## Appendix: Lifetime ratio for screened dislocations in degenerate n-GaN

### Premises and conventions

The electrons occupy an isotropic parabolic band at zero temperature, with spin degeneracy 2. All lifetimes refer to a state at the Fermi surface whose wave vector lies in the plane normal to the $c$ axis, so $k=k_F$ and $k_z=0$. With $\theta$ the angle between initial and final wave vectors, $1/\tau_q$ is the total elastic scattering rate, $1/\tau_t$ is the same rate weighted by $1-\cos\theta$, and $R=\tau_t/\tau_q$.

Two kinds of scatterer are present: straight, uniformly charged dislocations along $c$, and singly ionised donors remote from the dislocation cores. Their positions are random and independent. Scattering is treated in the Born approximation and screening in the linear Thomas–Fermi approximation, with screening length $\lambda$.

The electron density is $n=$ 10¹⁹ cm$^{-3}$. The effective mass is assumed to be 0.2 free-electron masses. The relative permittivity is 10.4 (compiled value for the direction parallel to $c$, 300 K, Ioffe Institute); the model uses it for every direction. A made-up reading gives $R=$ 2.5. The quantity sought is $f$, the share of $1/\tau_q$ due to dislocations.

### A wrong attempt

**This attempt is wrong.** An isotropic scatterer has $R=1$, because $\cos\theta$ averages to zero. A screened dislocation favours small angles and has

$$R_d=1+2k^2\lambda^2 .$$

Call a ratio above 2 large. The reading is large, hence the scatterers are dislocations, and $f=1$.

### The symptom

If $f=1$, the reading must equal $R_d$, and the electron density fixes $R_d$. From $k_F=(3\pi^2n)^{1/3}$ and the density of states $m k_F/(\pi^2\hbar^2)$ at the Fermi energy,

$$\lambda^{-2}=\frac{e^2 m k_F}{\pi^2\hbar^2\varepsilon},$$

where $\varepsilon$ is the absolute permittivity and $m$ the effective mass. This gives $k_F=$ 0.667 nm$^{-1}$, $\lambda=$ 1.80 nm and $R_d=$ 3.88. The reading of 2.5 is smaller, so dislocations alone do not account for it.

### The faulty line

The fault lies in "The reading is large, hence the scatterers are dislocations." The formula for $R_d$ is right, but the inference runs it backwards. That dislocations give a large ratio does not exclude that remote charges give one too.

### The mended derivation

**Common potential.** The screened Poisson equation gives both a line charge and a point charge a Fourier component proportional to $1/(q^2+\lambda^{-2})$. Elastic scattering has $q^2=2k^2(1-\cos\theta)$. With $a=2k^2\lambda^2$, both squared matrix elements are proportional to $[1+a(1-\cos\theta)]^{-2}$. What differs is the set of final states.

**Dislocations.** A line along $c$ conserves $k_z$, so the final states lie on a circle. Start from

$$\int_0^{2\pi}\frac{d\theta}{A-a\cos\theta}=\frac{2\pi}{\sqrt{A^2-a^2}},\qquad A>a .$$

Differentiating with respect to $A$ and to $a$, then setting $A=1+a$, gives

$$\int_0^{2\pi}\frac{d\theta}{[1+a(1-\cos\theta)]^2}=\frac{2\pi(1+a)}{(1+2a)^{3/2}},$$

$$\int_0^{2\pi}\frac{(1-\cos\theta)\,d\theta}{[1+a(1-\cos\theta)]^2}=\frac{2\pi}{(1+2a)^{3/2}} .$$

Their quotient is $R_d=1+a=1+2k^2\lambda^2$. At fixed $k$ and $\lambda$, line density and line charge cancel.

**Remote donors.** Moving a donor by $\mathbf r_0$ multiplies its matrix element between plane waves by a phase $e^{-i\mathbf q\cdot\mathbf r_0}$. The squared modulus is unchanged, so distance from a dislocation does not alter the donor's ratio. The final states now cover a sphere. With $u=1-\cos\theta$,

$$\int_0^2\frac{du}{(1+au)^2}=\frac{2}{1+2a},$$

$$\int_0^2\frac{u\,du}{(1+au)^2}=\frac{1}{a^2}\left[\ln(1+2a)-\frac{2a}{1+2a}\right],$$

and therefore

$$R_p=\frac{2a^2}{(1+2a)\ln(1+2a)-2a} .$$

For $a\to\infty$ this grows as $a/\ln(2a)$, without bound. Hence no threshold on $R$ alone proves that dislocations are present. In the present model $R_p=$ 2.32, which is already above 2 without a single dislocation.

The plot below shows $R_d$ and $R_p$ against the electron density, with the effective mass held at 0.2 free-electron masses and the relative permittivity at 10.4. Both ratios rise with density, and at the given $n$ the reading of 2.5 lies between them. At a somewhat higher density the donor curve reaches the reading, so donors alone would then account for it.

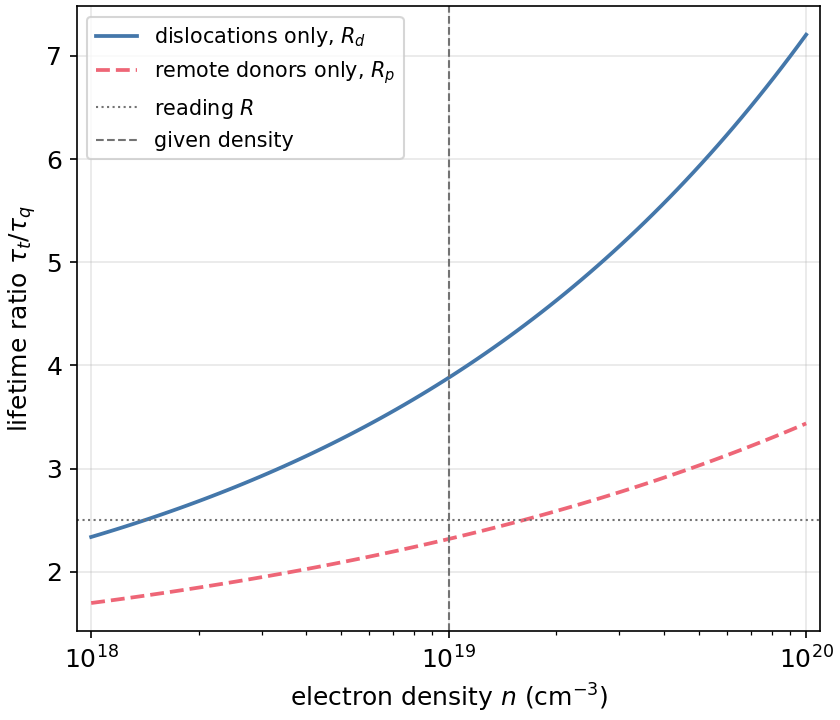

**Both together.** Independent random positions make the cross terms average to zero, so the rates add. Dividing the summed $1/\tau_t$ by the summed $1/\tau_q$ gives

$$\frac1R=\frac{f}{R_d}+\frac{1-f}{R_p},\qquad
f=\frac{1/R_p-1/R}{1/R_p-1/R_d} .$$

### Size of the error

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Dislocation share of $1/\tau_q$ | 1 | 0.181 |
| Dislocation share of $1/\tau_t$ | 1 | 0.117 |

The second row follows from $f_t=fR/R_d$. The wrong attempt overstates the dislocation share of the quantum scattering rate by a factor of 5.52. At fixed line charge, $k$ and $\lambda$, the dislocation part of $1/\tau_q$ is proportional to the line density. A density inferred from the measured $1/\tau_q$ with $f=1$ is therefore too high by the same factor. These values belong to the model with its assumed mass and made-up reading.